\section*{Two amplitudes for a sealed ferric--peroxide gap}

A flat model electrode stands for molybdenum in a ferric--peroxide solution. It fills the plane $z=0$, and an inert wall seals the gap at $z=h$. The premises are steady state, transport by diffusion alone, equal diffusivities $D$ for Fe$^{3+}$ and Fe$^{2+}$, and electron transfer from the metal to Fe$^{3+}$ alone, one electron per ion. Peroxide is held at a fixed, uniform concentration, so Fe$^{2+}$ is reoxidized at the rate $q[\mathrm{Fe}^{2+}]$ with constant $q$.

Adding the two iron balances cancels the reactions. Total iron then has zero curvature in the gap and zero slope at both faces, so it is uniform, $C_T$. With $u=[\mathrm{Fe}^{2+}]$, the electron flux from metal to solution (amount per area and time) is
\begin{equation}
J=k_s\,[C_T-u(0)],\qquad D u''=q u .
\end{equation}

\textbf{Predict:} how many numbers select one solution $u(z)$ of the second equation, before the conditions at the two faces are used?

\subsection*{A two-amplitude model}

Two. The equation is linear and of second order, and the end values $u_0=u(0)$ and $u_h=u(h)$ select one solution. With $x=h\sqrt{q/D}$,
\begin{equation}
u(z)=u_0\,\frac{\sinh[x(1-z/h)]}{\sinh x}+u_h\,\frac{\sinh(xz/h)}{\sinh x}.
\end{equation}
Let $S=\sqrt{Dq}$. The Fe$^{2+}$ fluxes into the gap are $-Du'(0)=J$ at the metal and $Du'(h)=0$ at the wall:
\begin{equation}
S\begin{pmatrix}\coth x & -1/\sinh x\\ -1/\sinh x & \coth x\end{pmatrix}
\begin{pmatrix}u_0\\u_h\end{pmatrix}
=\begin{pmatrix}k_s(C_T-u_0)\\0\end{pmatrix}.
\end{equation}

\textbf{Predict:} which end holds more Fe$^{2+}$?

The second row gives $u_h=u_0/\cosh x$, so the metal end does. Put this into the first row and use $\cosh^2x-1=\sinh^2x$:
\begin{equation}
G u_0=k_s(C_T-u_0),\qquad G=\sqrt{Dq}\,\tanh\!\left(h\sqrt{q/D}\right).
\end{equation}
Hence $u_0=k_sC_T/(k_s+G)$, and
\begin{equation}
J=\frac{k_sC_T}{1+k_s/G}
=\frac{k_s C_T}{1+\dfrac{k_s}{\sqrt{Dq}\,\tanh(h\sqrt{q/D})}} .
\end{equation}

\subsection*{Numbers}

Take $C_T=$ 10 mol/m$^3$ and $h=$ 15 $\mu$m, with assumed values $D=$ 1000 $\mu$m$^2$/s, $q=$ 10 s$^{-1}$ and $k_s=$ 200 $\mu$m/s. Then $x=$ 1.50 and $G=$ 90.5 $\mu$m/s. Solving the two-row system gives $u_0/C_T=$ 0.688 and $u_h/C_T=$ 0.293.

With $F$ the Faraday constant, the current density $FJ$ follows in three ways:

\begin{center}
\begin{tabular}{ll}
Route & $FJ$ (A/m$^2$)\\ \hline
Two amplitudes, $Fk_s(C_T-u_0)$ & 60.12\\
General formula for $J$ & 60.12\\
Total reoxidation, $Fq\int_0^h u\,dz$ & 60.12
\end{tabular}
\end{center}

The first two agree because the general formula follows from the same two-row system by eliminating $u_h$ and $u_0$. The third agrees because each Fe$^{2+}$ made at the metal is reoxidized in the sealed gap.

\textbf{Predict:} what happens if $k_s$ grows without bound?

The flux does not. It approaches the regeneration limit
\begin{equation}
J_{\max}=G\,C_T=C_T\sqrt{Dq}\,\tanh\!\left(h\sqrt{q/D}\right),
\end{equation}
which gives the current density $FJ_{\max}=$ 87.3 A/m$^2$ in this model. Widening the gap as well raises $J_{\max}$ towards $C_T\sqrt{Dq}$, and the current density $FJ_{\max}$ towards $FC_T\sqrt{Dq}=$ 96.5 A/m$^2$.

The current density $FJ$ from the general formula is plotted against $k_s$ for three gap widths $h$, with $C_T=$ 10 mol/m$^3$, $D=$ 1000 $\mu$m$^2$/s and $q=$ 10 s$^{-1}$ held fixed. Each curve rises with $k_s$ and levels off at its own regeneration limit $FJ_{\max}$. The limit is higher for a wider gap, and for the widest one it nearly coincides with the horizontal line at $FC_T\sqrt{Dq}$.

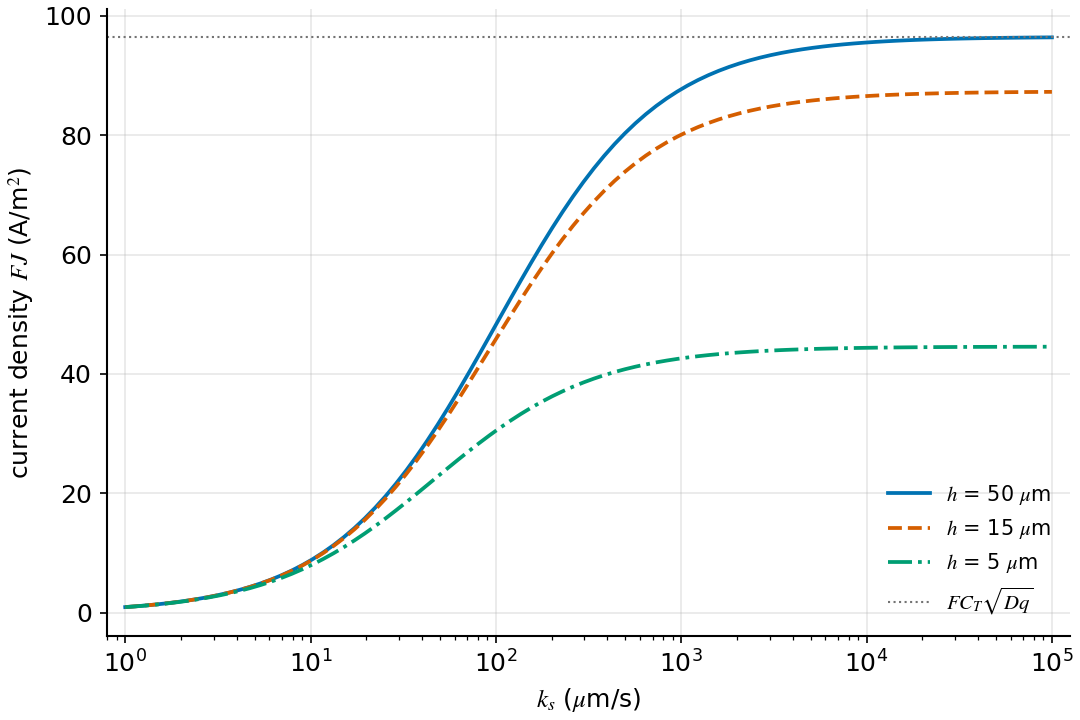

